# Step response of a distributed DRAM wordline

A wordline of length $L$ has total resistance $R$ and total capacitance $C$. At $t=0$ an ideal driver at one end steps the voltage from $0$ to $V_0$. This guide derives the voltage at the far end and the times $t_{50}$ and $t_{90}$ at which it reaches $\tfrac12 V_0$ and $\tfrac{9}{10}V_0$. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises

- Resistance and capacitance are spread uniformly: $r=R/L$ and $c=C/L$ per unit length, both constant in time and independent of voltage.
- All conductors around the line stay at zero potential. Inductance and leakage are set to zero.
- The driver has no internal resistance, so $v(0,t)=V_0$ for $t>0$.
- The far end $x=L$ is open, so no current flows there.
- The line starts uncharged: $v(x,0)=0$ for $0<x\le L$.

The current $i(x,t)$ is counted positive towards increasing $x$.

## 2. From circuit laws to a diffusion equation

Take a short segment from $x$ to $x+\Delta x$. Ohm's law gives the voltage drop, and charge conservation gives the charging rate:

$$v(x,t)-v(x+\Delta x,t)\simeq r\,\Delta x\, i,\qquad i(x,t)-i(x+\Delta x,t)\simeq c\,\Delta x\,\frac{\partial v}{\partial t}.$$

Divide by $\Delta x$ and let $\Delta x\to0$:

$$\frac{\partial v}{\partial x}=-r\,i,\qquad \frac{\partial i}{\partial x}=-c\,\frac{\partial v}{\partial t}.$$

**Predict:** what single equation remains when $i$ is eliminated?

Differentiate the first equation with respect to $x$ and insert the second:

$$\frac{\partial^2 v}{\partial x^2}=rc\,\frac{\partial v}{\partial t}.$$

Now set $\xi=x/L$, $\tau=t/(RC)$ and $u=v/V_0$. Since $rcL^2=RC$, every parameter drops out:

$$\frac{\partial u}{\partial \tau}=\frac{\partial^2u}{\partial \xi^2},\qquad u(0,\tau)=1,\qquad \frac{\partial u}{\partial\xi}(1,\tau)=0,\qquad u(\xi,0)=0.$$

The condition at $\xi=1$ is the open end: zero current means zero voltage gradient.

## 3. Remove the constant drive

**Predict:** which function should replace $u$ so that both boundary conditions become homogeneous?

Use the voltage still missing, $w=1-u$. It obeys the same diffusion equation, with

$$w(0,\tau)=0,\qquad \frac{\partial w}{\partial\xi}(1,\tau)=0,\qquad w(\xi,0)=1.$$

Seek products $w=X(\xi)\,T(\tau)$. Dividing the diffusion equation by $XT$ gives

$$\frac{T'}{T}=\frac{X''}{X}=-\lambda .$$

The left side depends on $\tau$ and the middle on $\xi$, so $\lambda$ is a constant.

**Predict:** can $\lambda$ be zero or negative?

Multiply $X''=-\lambda X$ by $X$ and integrate by parts. The boundary term $[XX']_0^1$ vanishes because $X(0)=0$ and $X'(1)=0$, so

$$\lambda\int_0^1X^2\,d\xi=\int_0^1X'^2\,d\xi\ \ge 0 .$$

If $\lambda=0$, then $X'=0$, and $X(0)=0$ makes $X$ vanish everywhere. Hence $\lambda=k^2$ with $k>0$. The condition $X(0)=0$ selects $X=\sin k\xi$, and $X'(1)=0$ requires $\cos k=0$:

$$k_n=\frac{(2n+1)\pi}{2},\qquad T_n=e^{-k_n^2\tau},\qquad n=0,1,2,\dots$$

## 4. Fit the initial state

Write $X_n=\sin k_n\xi$. For two modes,

$$(k_m^2-k_n^2)\int_0^1X_mX_n\,d\xi=\big[X_mX_n'-X_m'X_n\big]_0^1=0,$$

so different modes are orthogonal. The norm is

$$\int_0^1\sin^2k_n\xi\,d\xi=\frac12-\frac{\sin 2k_n}{4k_n}=\frac12,$$

because $2k_n$ is a multiple of $\pi$. By the Sturm–Liouville theorem these modes form a complete set, so $w(\xi,0)=1$ can be expanded as $\sum_n b_n\sin k_n\xi$, with convergence in mean square.

**Predict:** what is $b_n$?

Project the initial value $1$ onto mode $n$, using $\cos k_n=0$:

$$b_n=2\int_0^1\sin k_n\xi\,d\xi=\frac{2(1-\cos k_n)}{k_n}=\frac{4}{(2n+1)\pi}.$$

Therefore

$$u(\xi,\tau)=1-\frac4\pi\sum_{n=0}^{\infty}\frac{\sin k_n\xi}{2n+1}\,e^{-k_n^2\tau}.$$

For $\tau\ge\tau_0>0$ the factors $e^{-k_n^2\tau_0}$ make the series and all its term-by-term derivatives converge uniformly, so the sum satisfies the diffusion equation and the boundary conditions.

It is also the unique solution that takes its initial value in mean square. The difference $D$ of two such solutions has homogeneous boundary conditions, so

$$\frac{d}{d\tau}\,\frac12\int_0^1D^2\,d\xi=\int_0^1D\,\frac{\partial^2D}{\partial\xi^2}\,d\xi=-\int_0^1\left(\frac{\partial D}{\partial\xi}\right)^2d\xi\le0 .$$

The integral of $D^2$ tends to zero as $\tau\to0$ and cannot grow, so $D=0$.

## 5. Read off the far end

**Predict:** what does $\sin k_n\xi$ become at $\xi=1$?

The sine of $(2n+1)\pi/2$ is $(-1)^n$. Restoring $t$ gives the step response:

$$\boxed{\frac{V(t)}{V_0}=1-\frac4\pi\sum_{n=0}^{\infty}\frac{(-1)^n}{2n+1}\exp\!\left[-\frac{(2n+1)^2\pi^2t}{4RC}\right]}$$

## 6. Is each threshold crossed once?

Call the far-end value $f(\tau)=V/V_0$. Its slope for $\tau>0$ is

$$f'(\tau)=\pi\sum_{n=0}^\infty(-1)^n(2n+1)\,e^{-(2n+1)^2\pi^2\tau/4}.$$

**Predict:** can this alternating sum become negative?

Split the exponent with $(2n+1)^2=1+4n(n+1)$ and set $q=e^{-2\pi^2\tau}$. Jacobi's identity, valid for $|q|<1$,

$$\sum_{n=0}^\infty(-1)^n(2n+1)\,q^{n(n+1)/2}=\prod_{m=1}^\infty(1-q^m)^3,$$

then gives

$$f'(\tau)=\pi e^{-\pi^2\tau/4}\prod_{m=1}^{\infty}\left(1-e^{-2\pi^2m\tau}\right)^3>0 .$$

The voltage therefore rises strictly. For its starting value, note that the terms of the boxed series alternate and decrease in size. The remainder after term $N$ is at most $\frac{4}{\pi(2N+3)}$ for every $\tau\ge0$, so the series converges uniformly and is continuous down to $\tau=0$. There Leibniz's sum $\sum(-1)^n/(2n+1)=\pi/4$ gives $f(0)=0$. As $\tau\to\infty$, $f\to1$. Every level between $0$ and $1$ is thus crossed once.

## 7. The threshold times

Let $p=e^{-\pi^2\tau/4}$. The missing fraction is

$$1-f=\frac4\pi\left(p-\frac{p^9}{3}+\frac{p^{25}}{5}-\cdots\right).$$

**Predict:** if you keep the first term alone, will the estimated time be early or late?

The first term gives

$$\tau_f^{(1)}=\frac{4}{\pi^2}\ln\frac{4}{\pi(1-f)} .$$

By the alternating-series bound, the true missing fraction is smaller than the first term, by less than $\frac{4}{3\pi}p^9$. The line is therefore already slightly above the threshold at $\tau_f^{(1)}$, and the estimate is late.

- For $f=\tfrac12$, $p=\pi/8$ at the estimated time, and the excess in $V/V_0$ is about 9.4 × 10⁻⁵. The estimate is $\tau^{(1)}=\frac{4}{\pi^2}\ln\frac8\pi$, or 0.37882. Solving with ten terms of the series gives 0.37875.
- For $f=\tfrac{9}{10}$, $p=\pi/40$ at the estimated time, and the excess is about 4.8 × 10⁻¹¹. The estimate is $\tau^{(1)}=\frac{4}{\pi^2}\ln\frac{40}{\pi}$, or 1.0311. Ten terms give the same value to the figures shown, 1.0311.

Rounded, $t_{50}$ is 0.38 $RC$ and $t_{90}$ is 1.03 $RC$.

The two curves separate visibly only at early times, before the far end reaches half of the step. They show $V/V_0$ at the far end against $t/(RC)$, once with ten terms of the series and once with the first term alone; the horizontal lines mark the two thresholds.

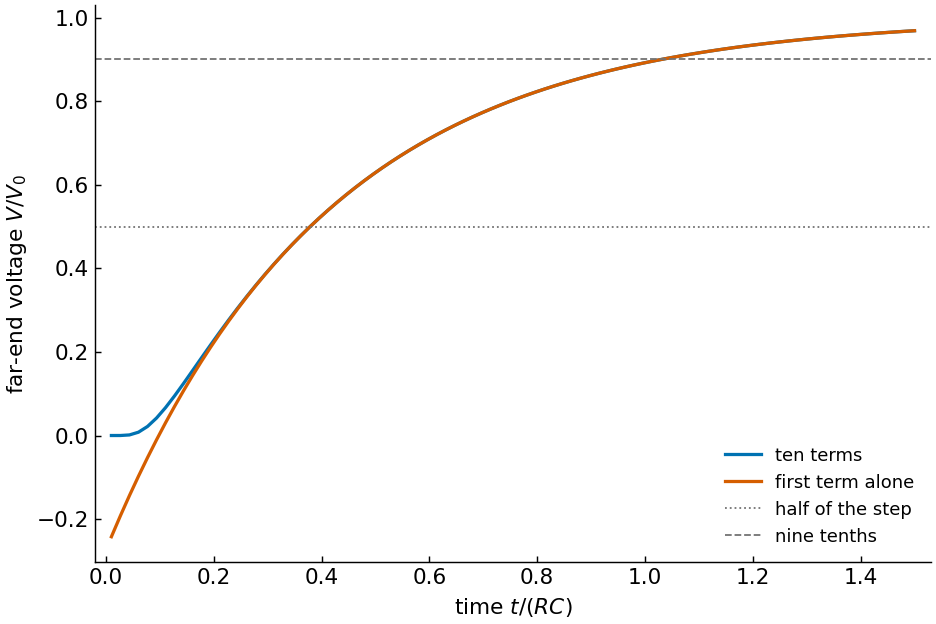

## 8. Numerical illustration: a wordline in a stacked 3D DRAM

Consider a model metal wordline of length $L$ = 100 µm, width $b$ = 50 nm and thickness $d$ = 30 nm. Its effective resistivity is assumed to be $\rho$ = 0.15 Ω µm. Its capacitance per length, including the cell gates, is assumed to be $c$ = 0.4 fF/µm. The resulting times belong to this model line.

The totals are

$$R=\frac{\rho L}{bd},\qquad C=cL,$$

which gives $R$ = 10000 Ω and $C$ = 40 fF. Their product is $RC$ = 400 ps.

**Predict:** how long must the far cell wait for half the step, and for nine tenths of it?

Multiplying by the two coefficients gives

- $t_{50}$ = 151 ps,
- $t_{90}$ = 412 ps.

**Predict:** what happens to both times if the line is cut to half its length and everything else stays the same?

Both $R$ and $C$ halve, so $RC=\rho cL^2/(bd)$ falls by a factor of 4. The shorter line reaches nine tenths of the step at its far end after 103 ps.